\paragraph{The two fractions.}
A sodium chloride solution flows through a bed of strong-base anion resin in the hydroxide form. Chloride replaces hydroxide on the fixed positive sites, and the quantity sought is the time that the outlet chloride concentration takes to rise from one chosen level to another. The bed has length $L$ and void fraction $\varepsilon$; $z$ is the distance from the inlet and $t$ the time since the feed began. The superficial velocity $u$ is the volume flow divided by the whole cross-section, so the liquid between the beads moves at $u/\varepsilon$. Concentrations $c_i$ are amounts per volume of liquid. Loadings $q_i$ are amounts per volume of beads, averaged over a bead. With the feed concentration $C_0$ and the site concentration $Q$ of the beads, the chloride fractions of liquid and resin are
\begin{equation}
x=\frac{c_{\mathrm{Cl}}}{C_0},\qquad y=\frac{q_{\mathrm{Cl}}}{Q}.
\end{equation}
A third fraction, $y^*=f(x)$, is the loading that the resin would have in equilibrium with liquid of fraction $x$.

\paragraph{The premises.}
\begin{description}
\item[(P1)] The bed is uniform and isothermal. The liquid moves in plug flow, with constant $u$ and $\varepsilon$ and without axial dispersion.
\item[(P2)] Each site holds one chloride or one hydroxide ion, and sodium stays outside the beads. Hydrogen ions are left out of the charge balance, and no reaction other than the exchange produces or consumes hydroxide.
\item[(P3)] Equilibrium follows the law of mass action with a constant selectivity coefficient $S>1$ for chloride over hydroxide.
\item[(P4)] The resistance to exchange lies on the solid side, and the uptake is linear in the driving force with a constant rate coefficient $K>0$:
\begin{equation}\label{eq:rate}
\frac{\partial y}{\partial t}=K\,[f(x)-y].
\end{equation}
\item[(P5)] At $t=0$ the resin is in the hydroxide form and the voids hold sodium hydroxide at concentration $C_0$, so that $x=y=0$. From then on the inlet has $x=1$, and the bed ends in the spent state $x=y=1$.
\item[(P6)] The outlet curve is taken to be that of the constant pattern, the solution that travels without change of shape and joins the fresh state to the spent state. Its position in time is fixed by the chloride balance of the whole bed.
\end{description}

\paragraph{Why one balance serves for two ions.}
Per unit cross-section, a slice of thickness $dz$ holds the amount $[\varepsilon c_i+(1-\varepsilon)q_i]\,dz$ of ion $i$, and by (P1) the flux through its faces is $uc_i$. The content grows at the rate of inflow minus outflow:
\begin{equation}\label{eq:ion}
\varepsilon\frac{\partial c_i}{\partial t}+u\frac{\partial c_i}{\partial z}+(1-\varepsilon)\frac{\partial q_i}{\partial t}=0 .
\end{equation}
Add the equations for chloride and hydroxide. By (P2) the two loadings sum to the constant $Q$, so the resin terms cancel, and $C=c_{\mathrm{Cl}}+c_{\mathrm{OH}}$ obeys $\varepsilon\,\partial C/\partial t+u\,\partial C/\partial z=0$. Hence $C$ is constant along each line $dz/dt=u/\varepsilon$. Each such line starts in the initial bed or at the inlet, where (P5) gives $C=C_0$. The hydroxide fractions are therefore $1-x$ and $1-y$ throughout, and the chloride equation is the one balance left to solve. Divided by $C_0$ it reads
\begin{equation}\label{eq:balance}
\varepsilon\frac{\partial x}{\partial t}+u\frac{\partial x}{\partial z}+\Lambda\frac{\partial y}{\partial t}=0,
\qquad \Lambda=\frac{(1-\varepsilon)Q}{C_0}.
\end{equation}
The pure number $\Lambda$ is the number of bed volumes of feed that contain as much chloride as the resin can hold.

\paragraph{Where the isotherm comes from.}
With $\mathrm{R}$ for a site, the exchange is $\mathrm{ROH}+\mathrm{Cl^-}\rightleftharpoons\mathrm{RCl}+\mathrm{OH^-}$. By (P3), at equilibrium,
\begin{equation}
S=\frac{q_{\mathrm{Cl}}\,c_{\mathrm{OH}}}{q_{\mathrm{OH}}\,c_{\mathrm{Cl}}}
=\frac{y^*(1-x)}{(1-y^*)\,x}.
\end{equation}
Equal valence enters here: the two ions appear with the same power, so $Q$ and $C_0$ cancel from the ratio. Define $r=1/S$. Clearing the fractions gives $r\,y^*(1-x)=x(1-y^*)$, and collecting the terms in $y^*$ gives
\begin{equation}\label{eq:iso}
y^*=f(x)=\frac{x}{r+(1-r)x}.
\end{equation}
The denominator equals $r(1-x)+x$ and is positive for $r>0$ and $0\le x\le1$. The end values are $f(0)=0$ and $f(1)=1$, so the fresh and the spent state are both equilibrium states. The height of the isotherm above the diagonal is
\begin{equation}\label{eq:gap}
f(x)-x=\frac{x\,[1-r-(1-r)x]}{r+(1-r)x}=\frac{(1-r)\,x(1-x)}{r+(1-r)x}.
\end{equation}
For $r<1$ this is positive between the end points: the resin at equilibrium is richer in chloride than the liquid. This is the meaning of a favourable exchange.

\paragraph{What the coefficient $K$ contains.}
The coefficient can be tied to the properties of a bead by matching (P4) to a solution of the diffusion equation. Take a sphere of radius $a$ in which the local chloride fraction $y_b(\rho,t)$ diffuses with a constant coefficient $D$, and let its surface value rise at a steady rate $b$, so that $y^*=bt$. The diffusion equation and a solution with this surface value are
\begin{equation}
\frac{\partial y_b}{\partial t}=\frac{D}{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial y_b}{\partial\rho}\right),
\qquad y_b=bt+\frac{b\,(\rho^2-a^2)}{6D};
\end{equation}
on substitution both sides equal $b$. The volume average of $\rho^2$ is $3a^2/5$, so the mean loading is $y=y^*-ba^2/(15D)$, and $dy/dt=b$. Equation~\eqref{eq:rate} reproduces this lag if
\begin{equation}\label{eq:K}
K=\frac{15D}{a^2}.
\end{equation}
The use of the same $K$ for other histories of the surface value is part of premise (P4). The steps that follow need $K$ to be constant and do not depend on how it is obtained.

\paragraph{Why the resin fraction equals the liquid fraction.}
A solution that travels at a speed $v$ without change of shape depends on $z$ and $t$ through the single variable $\xi=t-z/v$. Write $x=X(\xi)$ and $y=Y(\xi)$. At a fixed place, $\xi\to-\infty$ lies before the passage of the front and $\xi\to+\infty$ after it, so (P6) requires
\begin{equation}
X,Y\to0\quad(\xi\to-\infty),\qquad X,Y\to1\quad(\xi\to+\infty).
\end{equation}
Since $\partial/\partial t=d/d\xi$ and $\partial/\partial z=-(1/v)\,d/d\xi$, the balance \eqref{eq:balance} becomes $(\varepsilon-u/v)X'+\Lambda Y'=0$. One integration gives
\begin{equation}\label{eq:first}
\left(\varepsilon-\frac{u}{v}\right)X+\Lambda Y=\text{constant}.
\end{equation}
The fresh state makes the constant zero. The spent state then demands $\varepsilon-u/v+\Lambda=0$, and putting this back into \eqref{eq:first} leaves $\Lambda(Y-X)=0$. The two end conditions thus yield two results:
\begin{equation}\label{eq:speed}
v=\frac{u}{\varepsilon+\Lambda},\qquad Y=X .
\end{equation}
Neither the isotherm nor the rate law was used, and the chloride stored in the voids was kept in the balance. The relation $Y=X$ expresses conservation of chloride in a front of fixed shape. It differs from the equilibrium relation $Y=f(X)$, and the difference between the two is the driving force.

\paragraph{Why the exchange must be favourable.}
Put $Y=X$ into the rate law \eqref{eq:rate} and use \eqref{eq:gap}. The two partial differential equations reduce to one ordinary equation,
\begin{equation}\label{eq:ode}
\frac{dX}{d\xi}=K\,[f(X)-X]=K(1-r)\,\frac{X(1-X)}{r+(1-r)X}.
\end{equation}
For $0<r<1$ the right side is positive between $0$ and $1$ and vanishes at both ends. A solution started between them therefore rises steadily, tends to $0$ as $\xi\to-\infty$ and tends to $1$ as $\xi\to+\infty$, as required. The right side is smooth and does not contain $\xi$, so this solution is unique up to a shift of $\xi$. For $r=1$ the right side vanishes and $X$ is constant. For $r>1$ it is negative and $X$ falls. In neither case does a pattern lead from the fresh to the spent state, so $r<1$ is both necessary and sufficient for the pattern to exist.

The same condition follows from the speeds of the separate levels. If the resin kept up with the liquid, $y=f(x)$, equation \eqref{eq:balance} would carry a level $x$ at the speed
\begin{equation}
v_{\mathrm{eq}}(x)=\frac{u}{\varepsilon+\Lambda f'(x)},\qquad f'(x)=\frac{r}{[r+(1-r)x]^2}.
\end{equation}
For $r<1$ the slope $f'$ decreases with $x$. The high levels, which lie upstream, would then gain on the low ones, and the front would steepen. With a finite $K$ the pattern is the shape in which all levels move at the one speed $v$, each with the slope that \eqref{eq:ode} assigns to it.

\paragraph{The integration.}
At the outlet $z=L$ is fixed, so $d\xi=dt$, and \eqref{eq:ode} governs the outlet fraction $x(t)$ directly. Separating the variables gives
\begin{equation}
K(1-r)\,dt=\frac{r+(1-r)x}{x(1-x)}\,dx .
\end{equation}
Write the numerator as $r(1-x)+x$. Each of its two terms cancels one factor of the denominator:
\begin{equation}\label{eq:partial}
K(1-r)\,dt=\left(\frac{r}{x}+\frac{1}{1-x}\right)dx .
\end{equation}
The first term integrates to $r\ln x$ and the second to $-\ln(1-x)$, so that, with a constant $t_c$,
\begin{equation}\label{eq:curve}
t(x)=t_c+\frac{r\ln x-\ln(1-x)}{K(1-r)}.
\end{equation}
The constant drops out of a difference. Under (P1)--(P6), for $0<r<1$ and $0<x_1<x_2<1$, the time between the outlet fractions $x_1$ and $x_2$ is
\begin{equation}\label{eq:width}
\boxed{\;\Delta t=\frac{1}{K(1-r)}\left[r\ln\frac{x_2}{x_1}+\ln\frac{1-x_1}{1-x_2}\right]\;}
\end{equation}
Both logarithms are positive. The width diverges as $x_1\to0$ or $x_2\to1$, so a value of it has to be given together with its two levels. For a symmetric window, $x_2=1-x_1$, the two logarithms are equal and
\begin{equation}\label{eq:sym}
\Delta t=\frac{1+r}{K(1-r)}\ln\frac{1-x_1}{x_1}.
\end{equation}

\paragraph{What the width depends on.}
Equation \eqref{eq:width} contains none of $L$, $u$, $\varepsilon$, $Q$ and $C_0$. These quantities set the speed of the front and its time of arrival, while at given $K$ and $r$ they leave its duration unchanged. Call the two logarithms in \eqref{eq:width} $A$ and $B$. The derivative of $(rA+B)/(1-r)$ with respect to $r$ is $(A+B)/(1-r)^2$, which is positive, so a higher selectivity shortens the breakthrough. The width diverges as $r\to1$. As $r\to0$ it falls to $B/K$, a lower bound set by the rate coefficient and the chosen levels.

\paragraph{Why the two logarithms have different weights.}
For small $x$ the isotherm is $f\simeq x/r$, and the driving force in \eqref{eq:ode} is $(1-r)x/r$ to first order. Near $x=1$ one has $1-f\simeq r(1-x)$, and the driving force is $(1-r)(1-x)$. The foot of the curve therefore grows as $e^{t/T_{\mathrm{f}}}$, and in the tail $1-x$ decays as $e^{-t/T_{\mathrm{t}}}$, with
\begin{equation}\label{eq:times}
T_{\mathrm{f}}=\frac{r}{K(1-r)},\qquad T_{\mathrm{t}}=\frac{1}{K(1-r)}.
\end{equation}
These are the coefficients of the logarithms: $\Delta t=T_{\mathrm{f}}A+T_{\mathrm{t}}B$. Their ratio is $r$, so the foot is the steeper end. At low levels a tenfold rise of the outlet chloride takes the time $T_{\mathrm{f}}\ln10$.

The curve is steepest where the bracket in \eqref{eq:partial} is least. Setting its derivative to zero gives $r/x^2=1/(1-x)^2$, and at that point the bracket equals $(1+\sqrt r)^2$. Hence
\begin{equation}\label{eq:steep}
x_{\mathrm{m}}=\frac{\sqrt r}{1+\sqrt r},\qquad
\left(\frac{dx}{dt}\right)_{\max}=K\,\frac{1-\sqrt r}{1+\sqrt r},
\end{equation}
and $x_{\mathrm{m}}<1/2$ for $r<1$.

\paragraph{Where the constant of integration goes.}
Integrate the balance \eqref{eq:balance} over the bed and over all $t>0$. By (P5) both $x$ and $y$ rise from $0$ to $1$ at each place, and the inlet has $x=1$. This gives
\begin{equation}\label{eq:ts}
\int_0^\infty[1-x(L,t)]\,dt=\frac{(\varepsilon+\Lambda)L}{u}=\frac{L}{v}\equiv t_s .
\end{equation}
The stoichiometric time $t_s$ is the time in which the feed delivers the chloride content of the spent bed. The integral is the area between the outlet curve and the line $x=1$. Summed in horizontal strips, the same area is $\int_0^1t\,dx$, the mean time of the rise. According to (P6) the pattern is placed so that it has this mean time. Since $\int_0^1\ln x\,dx=\int_0^1\ln(1-x)\,dx=-1$, the mean of \eqref{eq:curve} is $t_c+(1-r)/[K(1-r)]=t_c+1/K$. Thus $t_c=t_s-1/K$, and
\begin{equation}\label{eq:placed}
t(x)=t_s+\frac1K\left[\frac{r\ln x-\ln(1-x)}{1-r}-1\right].
\end{equation}
At $x=1/2$ the fraction in the bracket equals $\ln2$ for every $r<1$. The outlet therefore reaches half the feed concentration a time $(1-\ln2)/K$ before $t_s$, whatever the selectivity.

\paragraph{How much chloride has passed at the first level.}
Let the run stop at $t_1=t(x_1)$. The chloride that the pattern has carried through unit area of the outlet, counted over its whole foot, is $uC_0M$, where $M=\int_{-\infty}^{t_1}x\,dt$. Multiplying \eqref{eq:partial} by $x$ turns its bracket into $1/(1-x)-(1-r)$, so
\begin{equation}\label{eq:leak}
M=\frac{-\ln(1-x_1)-(1-r)x_1}{K(1-r)}.
\end{equation}
The mean chloride fraction of the collected water is $M/t_1$. The feed has delivered $uC_0t_1$ per unit area, and the spent bed would hold $uC_0t_s$. The share of that content which is in use at the stop is therefore
\begin{equation}\label{eq:eta}
\eta=\frac{t_1-M}{t_s}.
\end{equation}

\paragraph{What the constant-pattern premise asks of the bed.}
At a fixed time, a difference $\Delta t$ in $\xi$ corresponds to the distance
\begin{equation}\label{eq:zone}
\Delta z=v\,\Delta t=L\,\frac{\Delta t}{t_s}.
\end{equation}
The part of the pattern between the two levels fits into the bed if $\Delta z\le L$. Doubling $u$ at fixed $K$ doubles this length and halves $t_s$, while $\Delta t$ stays the same. A second condition comes from the liquid itself, which brings no chloride to the outlet before the time $\varepsilon L/u$. Define $N=K\Lambda L/u$, so that $K(t_s-\varepsilon L/u)=N$. By \eqref{eq:placed}, the requirement $t_1\ge\varepsilon L/u$ becomes
\begin{equation}\label{eq:need}
N\ge N_1=1-\frac{r\ln x_1-\ln(1-x_1)}{1-r}.
\end{equation}
These two inequalities are conditions of consistency; for $0<r<1$, (P6) remains a premise.

\paragraph{A limit in which the pattern is seen to form.}
For $r\to0$ the start-up problem can be solved without (P6). Introduce $\zeta=K\Lambda z/u$ and $\tau=K(t-\varepsilon z/u)$, so that $\tau=0$ marks the arrival of the first feed liquid. Then $\varepsilon\,\partial/\partial t+u\,\partial/\partial z=K\Lambda\,\partial/\partial\zeta$ and $\partial/\partial t=K\,\partial/\partial\tau$, and equations \eqref{eq:balance} and \eqref{eq:rate} become
\begin{equation}\label{eq:scaled}
-\frac{\partial x}{\partial\zeta}=\frac{\partial y}{\partial\tau}=f(x)-y,
\end{equation}
with $x=1$ at $\zeta=0$ and $y=0$ at $\tau=0$. In the limit, $f=1$ for $x>0$ and $f(0)=0$. Near the inlet chloride is present from $\tau=0$ on. Integrating first in $\tau$ and then in $\zeta$ gives
\begin{equation}
y=1-e^{-\tau},\qquad x=1-\zeta e^{-\tau}\qquad(0\le\zeta<1).
\end{equation}
The first liquid has lost all its chloride at $\zeta=1$. Beyond that point the solution is $x=y=0$ for $\tau\le\zeta-1$ and
\begin{equation}\label{eq:rect}
x=y=1-e^{-(\tau-\zeta+1)}\qquad(\zeta\ge1,\ \tau>\zeta-1).
\end{equation}
Substitution shows that all three members of \eqref{eq:scaled} equal $e^{-(\tau-\zeta+1)}$, and the two solutions join continuously at $\zeta=1$. At the outlet $\zeta=N$ and $\tau-\zeta=K(t-t_s)$, so \eqref{eq:rect} gives $t=t_s+[-\ln(1-x)-1]/K$. This is \eqref{eq:placed} at $r=0$. In this limit a bed with $N\ge1$ delivers the constant pattern, with the shape and the position found above.

\paragraph{Numbers for chloride displacing hydroxide.}
A bed of length $L=1\ \mathrm{m}$ receives sodium chloride at $C_0=20\ \mathrm{mol/m^3}$ and $u=3\ \mathrm{mm/s}$. The resin is a model strong-base resin, and the results below belong to this model. Its assumed parameters are a void fraction $\varepsilon=0.4$, a site concentration $Q=2000\ \mathrm{mol/m^3}$, a selectivity coefficient $S=10$, a bead radius $a=0.3\ \mathrm{mm}$ and a diffusion coefficient $D=10\ \mu\mathrm{m^2/s}$. The levels are $x_1=0.01$ and $x_2=0.99$.

The parameters give $r=0.10$ and $\Lambda=60$, and \eqref{eq:K} gives $1/K=600\ \mathrm{s}$. By \eqref{eq:speed} and \eqref{eq:ts} the front moves at $v=49.7\ \mu\mathrm{m/s}$ and the stoichiometric time is $t_s=20133\ \mathrm{s}$. The time constants \eqref{eq:times} are $T_{\mathrm{f}}=66.7\ \mathrm{s}$ and $T_{\mathrm{t}}=667\ \mathrm{s}$. The window is symmetric, with both logarithms equal to $4.595$, and \eqref{eq:width} or \eqref{eq:sym} gives
\begin{equation}
\Delta t=3370\ \mathrm{s}.
\end{equation}
The zone length \eqref{eq:zone} is $\Delta z=0.167\ \mathrm{m}$, less than a fifth of the bed, and $N=33.3$ exceeds the value $N_1=1.50$ of \eqref{eq:need}. Both conditions of consistency are met.

By \eqref{eq:placed} the outlet reaches $x_1$ at $19233\ \mathrm{s}$, one half at $19949\ \mathrm{s}$ and $x_2$ at $22603\ \mathrm{s}$. The lower half of the window thus takes $716\ \mathrm{s}$ and the upper half $2654\ \mathrm{s}$, and by \eqref{eq:steep} the rise is steepest at $x_{\mathrm{m}}=0.240$. In the foot the chloride level grows tenfold in $154\ \mathrm{s}$. If the run stops at $x_1$, equation \eqref{eq:leak} gives $M=0.700\ \mathrm{s}$. The mean chloride fraction of the collected water is then lower than $x_1$ by a factor of $275$, and by \eqref{eq:eta} the bed holds the share $\eta=0.955$ of the chloride that it holds when spent.

How much does the selectivity shape the breakthrough? The plot shows the outlet curve \eqref{eq:placed} for $S=2$, for the model resin with $S=10$ and for the limit $S\to\infty$, all with $1/K=600\ \mathrm{s}$ and $t_s=20133\ \mathrm{s}$. The curves cross at $x=1/2$ shortly before $t_s$, and a higher selectivity sharpens the foot until it becomes a corner, while the tail keeps a time constant of at least $1/K$, so that the model resin is already close to the limit.

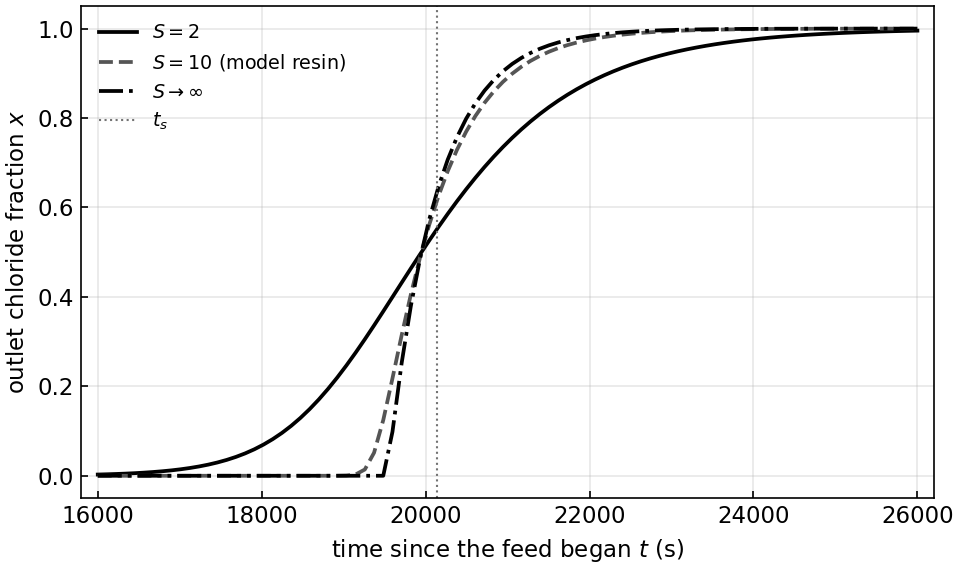

